# O–H stretch in rutile TiO₂: Morse analysis

## Model

One hydrogen is bound to one lattice oxygen of rutile TiO₂. One coordinate is kept, the bond extension $q$, with

$$V(q)=V_0\,(1-e^{-\beta q})^2,\qquad -\infty<q<\infty .$$

Premises:

- The stretch is decoupled from all other modes and has reduced mass $\mu$.
- H and D see the same $V_0$ and $\beta$.
- The dipole along the bond is linear, $p=p_0+p_1q$.
- All defects start in $n=0$.

Conventions: $\omega$ is an angular frequency, and numbers are quoted as wavenumbers $\omega/2\pi c$. $\omega_{0n}$ belongs to the transition $0\to n$.

## Levels

Set $y=\beta q$ and $\lambda=\sqrt{2\mu V_0}/(\hbar\beta)$. The Schrödinger equation becomes

$$-\psi''+\lambda^2(1-e^{-y})^2\psi=\varepsilon\psi,\qquad E=\frac{\hbar^2\beta^2}{2\mu}\,\varepsilon .$$

With $z=2\lambda e^{-y}$ and $s_n=\lambda-n-\tfrac12>0$, the bound states are

$$\psi_n\propto z^{s_n}e^{-z/2}L_n^{(2s_n)}(z),\qquad \varepsilon_n=\lambda^2-s_n^2 .$$

Expanding the square gives

$$E_n=\hbar\omega_e(n+\tfrac12)-\hbar\omega_ex_e(n+\tfrac12)^2,$$

$$\omega_e=\beta\sqrt{\frac{2V_0}{\mu}},\qquad \omega_ex_e=\frac{\hbar\beta^2}{2\mu},\qquad x_e=\frac1{2\lambda}.$$

Hence

$$\omega_{01}=\omega_e-2\omega_ex_e,\qquad \omega_{02}=2\omega_e-6\omega_ex_e,\qquad 2\omega_{01}-\omega_{02}=2\omega_ex_e .$$

Level $n=2$ is bound if $x_e<1/5$, which is assumed from here on.

## Isotope pair

Let $\rho=\sqrt{\mu_H/\mu_D}<1$. Then $\omega_e$ scales by $\rho$ and $\omega_ex_e$ by $\rho^2$. In terms of the H constants,

$$\omega_{01}^H=\omega_e-2\omega_ex_e,\qquad \omega_{01}^D=\rho\,\omega_e-2\rho^2\omega_ex_e .$$

These are two linear equations, with solution

$$\omega_e=\frac{\omega_{01}^D-\rho^2\omega_{01}^H}{\rho(1-\rho)},\qquad \omega_ex_e=\frac{\omega_{01}^D-\rho\,\omega_{01}^H}{2\rho(1-\rho)} .$$

Two fundamentals therefore fix both constants once $\rho$ is given.

## Overtone strength

Take the host's refractive index and local-field factor as equal at the two frequencies. The absorption coefficient integrated over frequency is then proportional to $\omega_{0n}|\langle n|p|0\rangle|^2$. The constant $p_0$ drops out by orthogonality, so the ratio of overtone to fundamental is

$$S=\frac{\omega_{02}}{\omega_{01}}\,\frac{|\langle2|y|0\rangle|^2}{|\langle1|y|0\rangle|^2}.$$

Let $k=2\lambda-1=1/x_e-1$. Normalised with $dy$, up to signs,

$$\psi_0=\frac{z^{k/2}e^{-z/2}}{\sqrt{\Gamma(k)}},\qquad
\psi_1=\sqrt{\frac{k-2}{\Gamma(k)}}\;z^{k/2-1}e^{-z/2}(k-1-z),$$

$$\psi_2=\sqrt{\frac{2(k-4)}{\Gamma(k-1)}}\;z^{k/2-2}e^{-z/2}\left[\frac{z^2}{2}-(k-2)z+\frac{(k-2)(k-3)}2\right].$$

Since $y=\ln 2\lambda-\ln z$, the integrals needed are of the type $\int_0^\infty z^{m-1}e^{-z}\ln z\,dz=\Gamma'(m)$. The recursion $\Gamma'(m+1)=\Gamma(m)+m\Gamma'(m)$ removes every $\Gamma'$:

$$\int_0^\infty z^{k-2}e^{-z}(k-1-z)\ln z\,dz=-\Gamma(k-1),$$

and the corresponding integral for $n=2$ is $\Gamma(k-2)/2$. With the normalisation factors,

$$|\langle1|y|0\rangle|^2=\frac{k-2}{(k-1)^2},\qquad |\langle2|y|0\rangle|^2=\frac{k-4}{2(k-1)(k-2)^2}.$$

The frequency ratio is $\omega_{02}/\omega_{01}=2(k-2)/(k-1)$. The product is

$$\boxed{S=\frac{k-4}{(k-2)^2}=\frac{x_e(1-5x_e)}{(1-3x_e)^2}}$$

Its relative distance from $x_e$ is

$$\frac{S}{x_e}-1=\frac{x_e(1-9x_e)}{(1-3x_e)^2}.$$

So $S/x_e\to1$ as $x_e\to0$, which is the general statement $S\approx x_e$. The equality $S=x_e$ also holds at $x_e=1/9$.

The overtone-to-fundamental ratio $S$ is plotted against $x_e$ over the range in which level $n=2$ is bound, together with the rule $S=x_e$. The two curves stay close up to their crossing at $x_e=1/9$. Beyond it $S$ falls below the rule, passes through a maximum and vanishes at $x_e=1/5$, where level $n=2$ ceases to be bound.

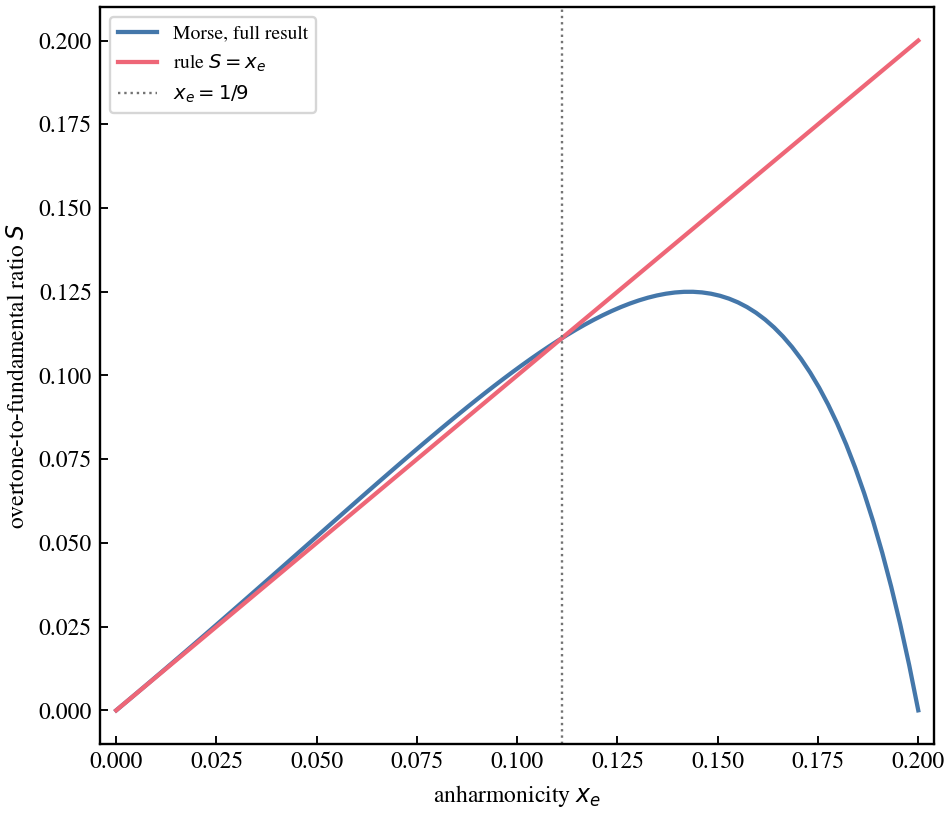

## Four-level well

Take $x_e=1/9$, so $k=8$ and $s_n=4-n$. The bound levels are $n=0,1,2,3$.

- Frequencies: $\omega_{01}=\tfrac79\omega_e$ and $\omega_{02}=\tfrac43\omega_e$, so $2\omega_{01}-\omega_{02}=\tfrac29\omega_e=2\omega_ex_e$.
- Dipole: $|\langle1|y|0\rangle|^2=\tfrac6{49}$ and $|\langle2|y|0\rangle|^2=\tfrac1{126}$.
- Strength: $S=\tfrac{12}7\cdot\tfrac7{108}=\tfrac19=x_e$.

This small well obeys the overtone rule and the strength rule without remainder.

## Numbers for a model O–H bond

Assumed well: $V_0=$ 4.5 eV and $\beta=$ 2.2 Å⁻¹. Masses: O 15.995, H 1.00783, D 2.01410 amu. The oxygen is first taken to recoil as a free atom, $\mu_H=m_Om_H/(m_O+m_H)$, and likewise for D. This gives $\rho=$ 0.7280. The results belong to this model well.

| Quantity | O–H | O–D |
|---|---|---|
| $\mu$ (amu) | 0.9481 | 1.789 |
| $\omega_e$ (cm⁻¹) | 3534.7 | 2573.3 |
| $\omega_ex_e$ (cm⁻¹) | 86.1 | 45.6 |
| $\omega_{01}$ (cm⁻¹) | 3362.6 | 2482.1 |
| $\omega_{02}$ (cm⁻¹) | 6553.0 | 4872.9 |
| $x_e$ | 0.02435 | 0.01772 |
| $S$ | 0.02489 | 0.01802 |

**Strength.** For O–H, $S$ exceeds $x_e$ by 2.2 %. Since $x_e\propto\mu^{-1/2}$, the ratio $S_D/S_H$ tends to $\rho$ for small $x_e$; here it is 0.7241.

**Isotope ratio.** $\omega_{01}^D/\omega_{01}^H=$ 0.7381 lies above $\rho$, because the anharmonic reduction of the fundamental is relatively smaller for D.

**Choice of reduced mass.** Now analyse the same two fundamentals with the oxygen clamped, $\mu=m_H$ or $m_D$, so that $\rho=$ 0.7074. The inversion returns $\omega_e=$ 3862.4 cm⁻¹ and $\omega_ex_e=$ 249.9 cm⁻¹. The second value is more than twice the one that generated the lines. The pair of fundamentals cannot reveal this error, since two equations fit two unknowns for either $\rho$.

**Adding the overtone.** The H lines alone give

$$\omega_e=3\omega_{01}^H-\omega_{02}^H,\qquad \omega_ex_e=\omega_{01}^H-\tfrac12\omega_{02}^H,$$

with no mass assumed. The D fundamental then determines

$$\rho=\frac{\omega_e-\sqrt{\omega_e^2-8\,\omega_ex_e\,\omega_{01}^D}}{4\,\omega_ex_e}.$$

The two roots sum to $1/(2x_e)>5/2$, so the other root exceeds 1 and is excluded. For the lines in the table the formula gives $\rho=$ 0.7280, the free-recoil value. Three lines thus fix $\omega_e$, $\omega_ex_e$ and the mass ratio within the Morse model.